## Interaction between diffusion wedges and the residual curvature stress

A film of thickness $h$ carries a uniform equibiaxial tension $\sigma_0$. Atoms diffuse from its surface into the grain boundaries, where they form wedges of extra material that relieve the stress. For a boundary spacing $d\gg h$ the wedges can be treated as independent. Here we drop that assumption and derive their leading interaction.

### Model

The depth $z$ is measured from the flat free surface, and tension is positive. The boundaries are the planes $x=nd$, with integer $n$, and run through the film. Film and substrate are linear elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$; we write $E'=E/(1-\nu^2)$. The substrate thickness $H$ is much larger than $h$ and $d$, so the wedges deform a half-space in plane strain. The interface neither slides nor transports matter, so the wedge thickness $w(z)$ vanishes at $z=h$. Relaxation is full: no normal traction remains on the boundaries.

Let the curvatures $\kappa_x$ and $\kappa_y$ be positive when the film side is concave. Stoney's relation for unequal curvatures gives the mean film stress normal to the boundaries,

$$\bar\sigma=\frac{E'H^2}{6h}\,(\kappa_x+\nu\kappa_y).$$

A sheet of thickness $b$, inserted at $x=0$ from the surface down to depth $\eta$, ends in an edge dislocation. The known Airy function of a dislocation below a free surface gives

$$\sigma_{xx}=\frac{E'b}{4\pi}\,G(x,z,\eta),\qquad G=\frac{\partial^2}{\partial z^2}\left[(z-\eta)\ln\frac{r_-}{r_+}-\frac{2\eta z(z+\eta)}{r_+^2}\right],\tag{1}$$

where $r_\pm^2=x^2+(z\pm\eta)^2$. The integral of $G$ over all $x$ is $-4\pi$ for $z<\eta$ and zero for $z>\eta$. A row of sheets with spacing $d$ therefore changes the mean stress by $-E'b/d$ above the depth $\eta$ and leaves it unchanged below.

A wedge is a stack of sheets with $b=-w'(\eta)\,d\eta$. Its cross-sectional area is $A=\int_0^h w\,dz=-\int_0^h\eta\,w'\,d\eta$, and superposition gives

$$\bar\sigma=\sigma_0-\frac{E'A}{hd}.\tag{2}$$

The profile $w$ follows from the condition of zero traction for $0<z<h$,

$$\sigma_0-\frac{E'}{4\pi}\sum_{n=-\infty}^{\infty}\int_0^h G(nd,z,\eta)\,w'(\eta)\,d\eta=0,\tag{3}$$

with a principal value for $n=0$. Neither (2) nor (3) restricts the ratio $h/d$.

### Where wide spacing enters

The assumption $d\gg h$ discards the terms $n\ne0$ of (3). What remains is the equation of a single edge crack of depth $h$. Under a uniform stress $\sigma$, an edge crack of depth $a$ has the stress intensity factor $K=Y\sigma\sqrt{\pi a}$, with Koiter's factor

$$Y=\exp\left[-\frac1\pi\int_0^\infty\ln\left(1-\frac{t^2}{\sinh^2(\pi t/2)}\right)\frac{dt}{1+t^2}\right],$$

which equals 1.1215. The energy released per unit length of crack is both $\sigma A/2$ and $\int_0^h (K^2/E')\,da$. Equating the two gives

$$E'A=c\,\sigma h^2,\qquad c=\pi Y^2,\tag{4}$$

so that $c$ = 3.95. With $\sigma=\sigma_0$, equation (2) becomes the result for independent wedges,

$$\frac{\bar\sigma}{\sigma_0}=1-c\,\frac hd.\tag{5}$$

### The first correction

For $d>2h$ the discarded terms can be expanded in inverse powers of $x=nd$. Since $G$ is a rational function of $x^2$, the powers are even:

$$G=-\frac{8\eta}{x^2}+\frac{8\eta\,(6z^2+3z\eta+2\eta^2)}{x^4}+\dots\tag{6}$$

The leading term is proportional to $\eta$, so a distant wedge acts through its area, whatever its shape. Using $\sum_{n\ne0}n^{-2}=\pi^2/3$, we find the stress that all the other wedges exert on one boundary:

$$\sigma_{\rm n}=-\frac{2\pi}{3}\,\frac{E'A}{d^2}.$$

This stress is compressive: the neighbours remove part of the tension, and less material has to diffuse in. It is also independent of $z$, so (4) still applies, with $\sigma=\sigma_0+\sigma_{\rm n}$. Solving for the area gives

$$E'A=\frac{c\,\sigma_0h^2}{1+\varepsilon},\qquad \varepsilon=\frac{2\pi c}{3}\left(\frac hd\right)^2.$$

The second term of (6) changes $A$ at relative order $(h/d)^4$. Up to terms of order $(h/d)^5$, equation (2) therefore yields

$$\frac{\bar\sigma}{\sigma_0}\simeq1-\frac{c\,h/d}{1+\varepsilon}\simeq1-c\,\frac hd+\frac{2\pi c^2}{3}\left(\frac hd\right)^3.\tag{7}$$

There is no quadratic term. The first correction is cubic, has the coefficient 32.7, and raises the residual stress.

The residual stress of interacting wedges bends upward from the straight line (5) as the boundaries move closer, as the plot of $\bar\sigma/\sigma_0$ against $h/d$ shows. The two forms of (7) agree while $\varepsilon$ is small and separate toward the right, where terms of order $(h/d)^5$ begin to matter. At $h/d$ = 0.050, marked for the copper film considered next, all three curves still nearly coincide.

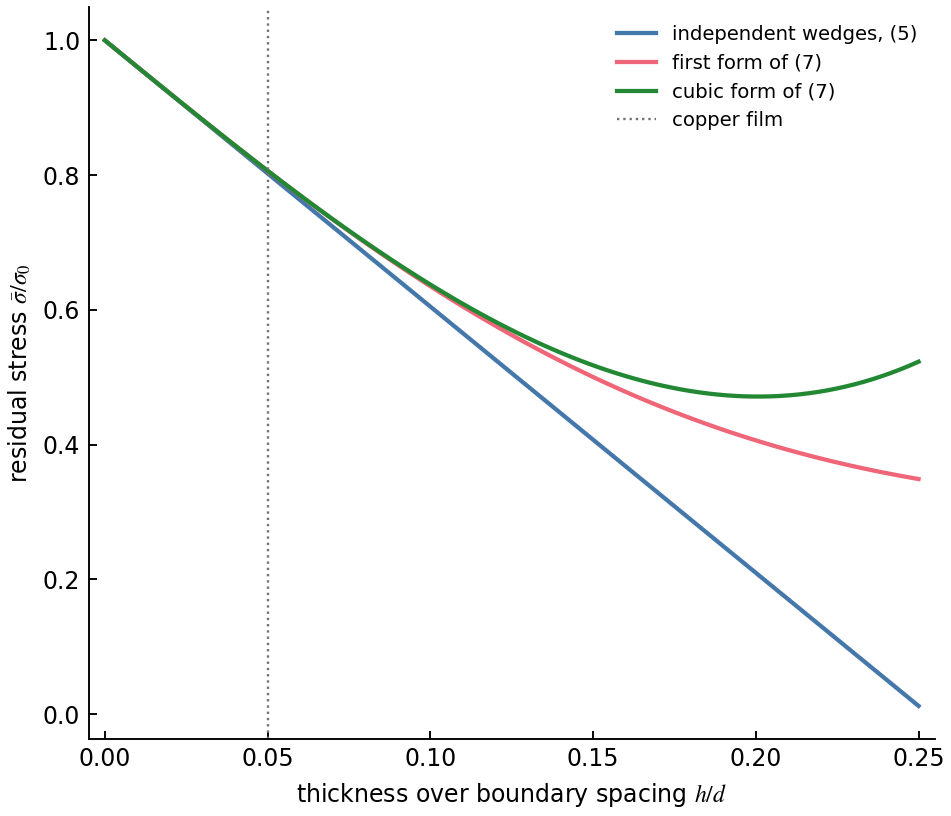

### Size for a copper film

We represent a copper film of thickness 200 nm with bamboo-like grains by parallel boundaries 4 µm apart, so that $h/d$ = 0.050. The elastic constants have cancelled from (5) and (7), and the following numbers belong to the isotropic, elastically matched model.

The interaction parameter is $\varepsilon$ = 0.0207. Independent wedges give $\bar\sigma/\sigma_0$ = 0.802, and the first form of (7) gives 0.806. For an assumed initial stress of 200 MPa, the residual stress rises from 160.5 MPa to 161.3 MPa, or by 0.50%.

The wedge area and the relieved stress $\sigma_0-\bar\sigma$ both fall by the fraction $\varepsilon/(1+\varepsilon)$, which is 2.03%. A numerical solution of (3) by collocation, with all neighbours summed, gives 2.02%. The closeness of these values follows from (6). For $z,\eta\le h$ its second term is at most $11h^2/x^2$ times the first in magnitude. After summation over $n$ this bound becomes $(11\pi^2/15)(h/d)^2$, or 1.8% of the correction itself.

To this order, (5) overestimates the relieved stress by the factor $1+\varepsilon$. Keeping that excess below 1% requires $d/h$ above 28.8, which for this film means a spacing above 5.8 µm.